\section*{The sign of coherent backscattering}

I measure the spin $\mathbf J$ in units of $\hbar$ and use the basis $|j,m\rangle$ in which $J_x$ and $J_z$ are real and $J_y$ is imaginary. An element $R$ of SU(2), with axis $\mathbf n$ and angle $0\le\theta\le2\pi$, has the unitary matrix and the character
\begin{equation}
D^j(R)=\mathrm e^{-i\theta\,\mathbf n\cdot\mathbf J},\qquad
\chi_j(\theta)=\operatorname{tr}D^j(R)=\sum_{m=-j}^{j}\mathrm e^{-im\theta}.
\end{equation}
My particles do not interact with each other, and they follow classical paths that do not depend on the spin. The amplitude of a path is a complex orbital factor times a spin rotation. The elementary charge is $e>0$, and the magnetic field is zero until Problem 6.

\subsection*{Problem 1. The reversed path}

Construct the time-reversal operator of a spin $j$ and find its square. A path carries the rotation $R$, generated by a coupling $\hbar\,\boldsymbol\Omega(\mathbf r,\mathbf p)\cdot\mathbf J$ that is invariant under time reversal. Which rotation does the reversed path carry?

\paragraph{Solution.}
I set $\Theta=YK$, where $K$ is complex conjugation and $Y=\mathrm e^{-i\pi J_y}$. Since $K$ reverses $J_y$ while $Y$ reverses $J_x$ and $J_z$, I have $\Theta\mathbf J\Theta^{-1}=-\mathbf J$. The matrix $Y$ is real and $\Theta$ is antilinear, so
\begin{equation}\label{eq:theta}
\Theta^2=Y^2=(-1)^{2j},\qquad Y\,D^j(R)^*\,Y^{-1}=D^j(R).
\end{equation}
Invariance of the coupling then requires $\boldsymbol\Omega(\mathbf r,-\mathbf p)=-\boldsymbol\Omega(\mathbf r,\mathbf p)$. I cut the path into short steps, $R=R_N\cdots R_2R_1$. The reversed path visits the same points in the opposite order with opposite momenta, which inverts each step:
\begin{equation}
R_{\mathrm{rev}}=R_1^{-1}R_2^{-1}\cdots R_N^{-1}=R^{-1}.
\end{equation}

\subsection*{Problem 2. The interference term}

A closed path starts with momentum $\mathbf p$ and returns with $-\mathbf p$. Find the probability contributed by this path and its distinct reverse, for a normalised initial spinor $u$, summed over final spin states.

\paragraph{Solution.}
The reversed path also leads from $\mathbf p$ to $-\mathbf p$, and time reversal gives it the same orbital factor $A$. I add the amplitudes and use $D^j(R^{-1})^\dagger=D^j(R)$:
\begin{equation}\label{eq:W}
\begin{split}
W&=|A|^2\,\bigl\|\,[D^j(R)+D^j(R^{-1})]\,u\,\bigr\|^2\\
 &=2|A|^2\bigl[1+\operatorname{Re}\,u^\dagger D^j(R^2)\,u\bigr].
\end{split}
\end{equation}
The classical sum of probabilities is $2|A|^2$, so the relative interference term is the real part of the expectation value of $D^j(R^2)$. Without spin rotation it equals $1$, and the backscattering is doubled.

\subsection*{Problem 3. The average over SU(2)}

Average $D^j(R^2)$ with the normalised invariant (Haar) measure $dR$.

\paragraph{Solution.}
The measure is invariant under $R\to SRS^{-1}$, and $(SRS^{-1})^2=SR^2S^{-1}$. The average therefore commutes with every $D^j(S)$, and by Schur's lemma it is a multiple of the unit matrix. Its trace is, by definition, the Frobenius--Schur indicator $\nu_j$.

The group SU(2) is a three-sphere with polar angle $\theta/2$, so the angle has the weight $\pi^{-1}\sin^2(\theta/2)=(1-\cos\theta)/2\pi$. Squaring $R$ doubles the angle. Because $2m$ is an integer,
\begin{equation}
\begin{split}
\nu_j&=\int_0^{2\pi}\frac{1-\cos\theta}{2\pi}\sum_{m=-j}^{j}\mathrm e^{-2im\theta}\,d\theta\\
&=\sum_{m=-j}^{j}\Bigl(\delta_{m,0}-\tfrac12\delta_{m,1/2}-\tfrac12\delta_{m,-1/2}\Bigr).
\end{split}
\end{equation}
For integer $j$ the sum contains $m=0$ and gives $+1$. For half-integer $j$ it contains $m=\pm\frac12$ and gives $-1$. The indicator thus equals the sign of $\Theta^2$ in \eqref{eq:theta}, and
\begin{equation}\label{eq:haar}
\int D^j(R^2)\,dR=\frac{(-1)^{2j}}{2j+1}\,\mathbf 1 .
\end{equation}
For spin one-half the interference term in \eqref{eq:W} averages to $-\frac12$ for every initial spinor. The backscattering is then half the classical value.

\subsection*{Problem 4. The approach to the average}

Let $R$ be built from independent, isotropically distributed small rotation vectors $\boldsymbol\epsilon$, with $\langle\epsilon_a\epsilon_b\rangle=2\gamma\,\delta_{ab}\,dt$ in a time $dt$. Assume that they are independent of the shape of the orbital loop. Find the mean interference term after a time $t$.

\paragraph{Solution.}
In the representation of spin $L$, one step has the mean
\begin{equation}
\mathbf 1-\tfrac12\bigl\langle(\boldsymbol\epsilon\cdot\mathbf J)^2\bigr\rangle=[1-\gamma L(L+1)\,dt]\,\mathbf 1 .
\end{equation}
Multiplying the independent steps and taking the trace, I get $\langle\chi_L\rangle=(2L+1)\,\mathrm e^{-\gamma L(L+1)t}$. To use this I expand the character of $R^2$ in characters of $R$ with integer $L$:
\begin{equation}\label{eq:char}
\chi_j(2\theta)=\sum_{L=0}^{2j}(-1)^{2j-L}\chi_L(\theta).
\end{equation}
For the proof, take an integer $M$ with $|M|\le2j$. The coefficient of $\mathrm e^{-iM\theta}$ on the right is $\sum_{L=|M|}^{2j}(-1)^{2j-L}$, which is $1$ if $2j-M$ is even and $0$ otherwise. This selects the values $M=2m$ on the left.

Isotropic steps give a distribution that is invariant under $R\to SRS^{-1}$, so Schur's lemma applies again. Hence $\langle D^j(R^2)\rangle=C_j(t)\,\mathbf 1$, with
\begin{equation}\label{eq:C}
C_j(t)=\frac1{2j+1}\sum_{L=0}^{2j}(-1)^{2j-L}(2L+1)\,\mathrm e^{-\gamma L(L+1)t}.
\end{equation}
Equation \eqref{eq:char} at $\theta=0$ gives $C_j(0)=1$. For $\gamma t\to\infty$ the terms with $L>0$ vanish, and the term $L=0$ reproduces \eqref{eq:haar}.

The spin polarisation is a vector, $L=1$, so it relaxes at the rate $1/\tau_s=2\gamma$. In terms of this time,
\begin{equation}\label{eq:half}
C_{1/2}(t)=\tfrac32\,\mathrm e^{-t/\tau_s}-\tfrac12 .
\end{equation}
Loops that last longer than $\tau_s\ln3$ interfere destructively on average.

\subsection*{Problem 5. From localisation to antilocalisation}

Take an isotropic sheet with diffusion constant $\mathcal D$, dephasing time $\tau_\phi$ and a sheet conductance large compared with $e^2/\hbar$. Take as a premise the first-order weak-localisation correction, with each loop weighted by its spin factor:
\begin{equation}\label{eq:dG}
\delta G=-(2j+1)\frac{e^2\mathcal D}{\pi\hbar}\int_{t_0}^\infty P(t)\,C_j(t)\,\mathrm e^{-t/\tau_\phi}\,dt .
\end{equation}
Here $P(t)=1/(4\pi\mathcal Dt)$ is the return probability per area, and $t_0$ is the time beyond which the motion is two-dimensional diffusion. Find $\Lambda_j=\partial\,\delta G/\partial\ln\tau_\phi$ for $t_0\ll\tau_s,\tau_\phi$.

\paragraph{Solution.}
The derivative brings down a factor $t/\tau_\phi$, which cancels the $1/t$ of $P$, and I can let $t_0\to0$. With $G_0=e^2/(2\pi^2\hbar)$, integrating \eqref{eq:C} term by term gives
\begin{equation}\label{eq:slope}
\Lambda_j=-\frac{G_0}{2}\sum_{L=0}^{2j}\frac{(-1)^{2j-L}(2L+1)}{1+\gamma L(L+1)\tau_\phi}.
\end{equation}
For $\gamma=0$ this is $-(2j+1)G_0/2$: longer coherence lowers the conductance, which is weak localisation. For $\gamma\tau_\phi\to\infty$ it is $-\nu_jG_0/2$, because the number of spin states cancels the denominator of \eqref{eq:haar}. Integer spins keep the localising sign and half-integer spins reverse it. For spin one-half,
\begin{equation}\label{eq:slopehalf}
\Lambda_{1/2}=\frac{G_0}{2}\Bigl(1-\frac{3}{1+\tau_\phi/\tau_s}\Bigr)
\end{equation}
runs from $-G_0$ to $+G_0/2$. Weak localisation turns into antilocalisation of half the size.

\subsection*{Problem 6. A perpendicular field}

For $j=\frac12$, find $\Delta G(B)=\delta G(B)-\delta G(0)$ in a perpendicular field $B>0$. Let the field act on the orbital phase, with no Zeeman term, and assume $bt_0\ll1$, where $b=2e\mathcal DB/\hbar$.

\paragraph{Solution.}
The two paths acquire opposite Aharonov--Bohm phases, so $P$ becomes the diffusion kernel for a charge of magnitude $2e$. Its Landau modes decay at the rates $2b(n+\frac12)$, and each level has $eB/(\pi\hbar)$ modes per area:
\begin{equation}
P(t)=\frac{eB}{\pi\hbar}\sum_{n=0}^\infty\mathrm e^{-2b(n+1/2)t}=\frac1{4\pi\mathcal Dt}\,\frac{bt}{\sinh bt}.
\end{equation}
The difference of the two integrals \eqref{eq:dG} converges as $t_0\to0$:
\begin{equation}
\Delta G=G_0\int_0^\infty\frac{dt}{t}\Bigl(1-\frac{bt}{\sinh bt}\Bigr)C_{1/2}(t)\,\mathrm e^{-t/\tau_\phi}.
\end{equation}
With $s=2bt$, each term of \eqref{eq:half} leads to an integral of the form
\begin{equation}\label{eq:F}
F(x)=\int_0^\infty\mathrm e^{-s/x}\Bigl[\frac1s-\frac1{2\sinh(s/2)}\Bigr]ds=\psi\Bigl(\frac12+\frac1x\Bigr)+\ln x .
\end{equation}
Here I used Gauss's integral for the digamma function, $\psi(z)=\int_0^\infty[\mathrm e^{-s}/s-\mathrm e^{-zs}/(1-\mathrm e^{-s})]\,ds$, and Frullani's integral $\int_0^\infty(\mathrm e^{-s/x}-\mathrm e^{-s})\,ds/s=\ln x$. Defining $B_\phi=\hbar/(4e\mathcal D\tau_\phi)$ and $B_s=\hbar/(4e\mathcal D\tau_s)$, I obtain
\begin{equation}\label{eq:MC}
\frac{\Delta G}{G_0}=\frac32F\Bigl(\frac{B}{B_\phi+B_s}\Bigr)-\frac12F\Bigl(\frac{B}{B_\phi}\Bigr).
\end{equation}
Without spin rotation this is $\Delta G_{\mathrm{free}}=G_0F(B/B_\phi)$, which is positive because the bracket in \eqref{eq:F} is positive. For $B_s\to\infty$ at fixed $B$ and $B_\phi$ it is $-\frac12\Delta G_{\mathrm{free}}$. The bracket starts as $s/24$, so $F\simeq x^2/24$ at small $x$. The coefficient of $B^2$ in \eqref{eq:MC} is therefore negative when $\tau_\phi/\tau_s>\sqrt3-1$.

\subsection*{Problem 7. A thin bismuth film}

Model a bismuth contact layer on an insulating oxide as a film with reflecting faces and one band of spin-$\frac12$ carriers that diffuse isotropically. Its thickness $d$ is 20 hexagonal cell heights $c$, with the bulk low-temperature value $c=11.796$~\AA{} (compiled value, Cucka and Barrett, listed by Arnaud 2016). The assumed parameters of the model are $\mathcal D=5$~cm$^2$/s, $\tau_s=5$~ps, $\tau_\phi=200$~ps and a zero-field sheet resistance $R_\square=200~\Omega$. Find the sign and size of the interference effects up to 300~mT.

\paragraph{Solution.}
I first check the premises. The thickness is $d=23.6$~nm. The slowest nonuniform diffusion mode across the film, $\cos(\pi z/d)$, decays in the time $d^2/(\pi^2\mathcal D)=0.113$~ps, which I take as $t_0$. Then $t_0/\tau_s=0.023$, and $bt_0=0.051$ at the highest field. Also $R_\square e^2/\hbar=0.049$. All three ratios are below one tenth.

By \eqref{eq:half}, the interference turns destructive after 5.49~ps, well within the dephasing time. Equation \eqref{eq:slopehalf} gives $\Lambda_{1/2}=+0.463\,G_0$, against $-G_0$ for the same film without spin rotation. The field scales are $B_\phi=1.65$~mT and $B_s=65.8$~mT, and \eqref{eq:MC} yields:

\begin{center}
\begin{tabular}{rrrr}
\hline
$B$ (mT) & $\Delta G_{\mathrm{free}}/G_0$ & $\Delta G/G_0$ & $\Delta G/\Delta G_{\mathrm{free}}$\\
\hline
3 & $0.100$ & $-0.050$ & $-0.499$\\
10 & $0.480$ & $-0.239$ & $-0.497$\\
30 & $1.187$ & $-0.582$ & $-0.490$\\
100 & $2.223$ & $-1.003$ & $-0.451$\\
300 & $3.269$ & $-1.123$ & $-0.344$\\
\hline
\end{tabular}
\end{center}

At the higher fields the positive $L=1$ term of \eqref{eq:MC} gains weight. Minimising numerically, I find the lowest conductance at 234~mT, where $\Delta G=-1.14\,G_0$. To first order the resistance has there risen by the fraction $-R_\square\Delta G$, or 0.28 percent.

At the three lowest fields of the table, the model film's magnetoconductance is opposite in sign to that without spin rotation, and their ratio lies within 3 percent of the group average $\nu_{1/2}/2=-\frac12$.

Up to what field does the film follow the group average? I plot \eqref{eq:MC} against $B$ for $B_\phi=1.65$~mT and $B_s=65.8$~mT, together with the positive $\Delta G_{\mathrm{free}}$ and the group-average limit $-\frac12\Delta G_{\mathrm{free}}$. The film stays close to this limit while $B$ is well below $B_s$; at higher fields the $L=1$ term lifts its curve, which flattens into a shallow minimum at 234~mT while the limit keeps falling.

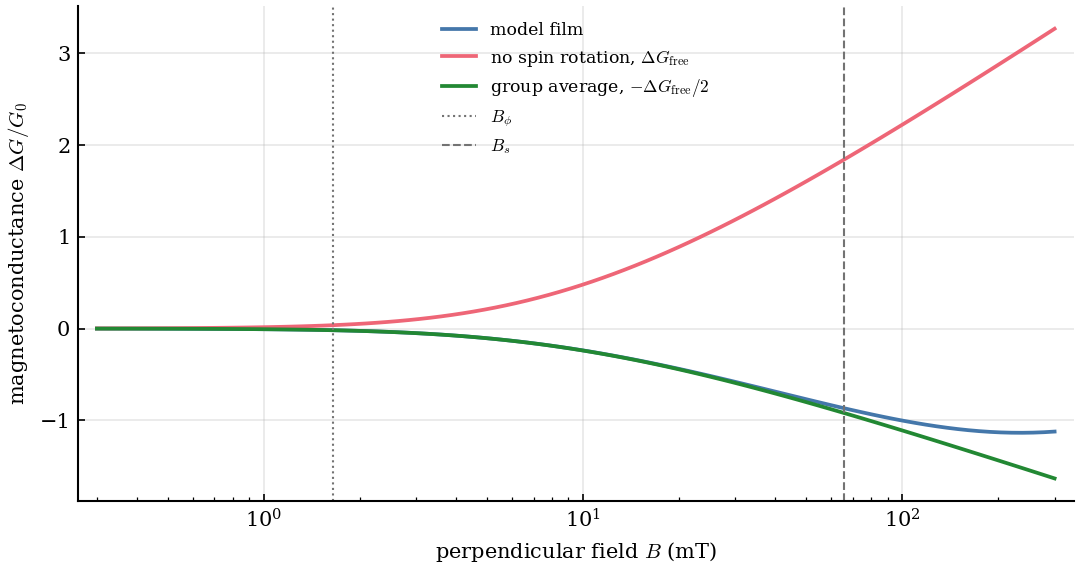

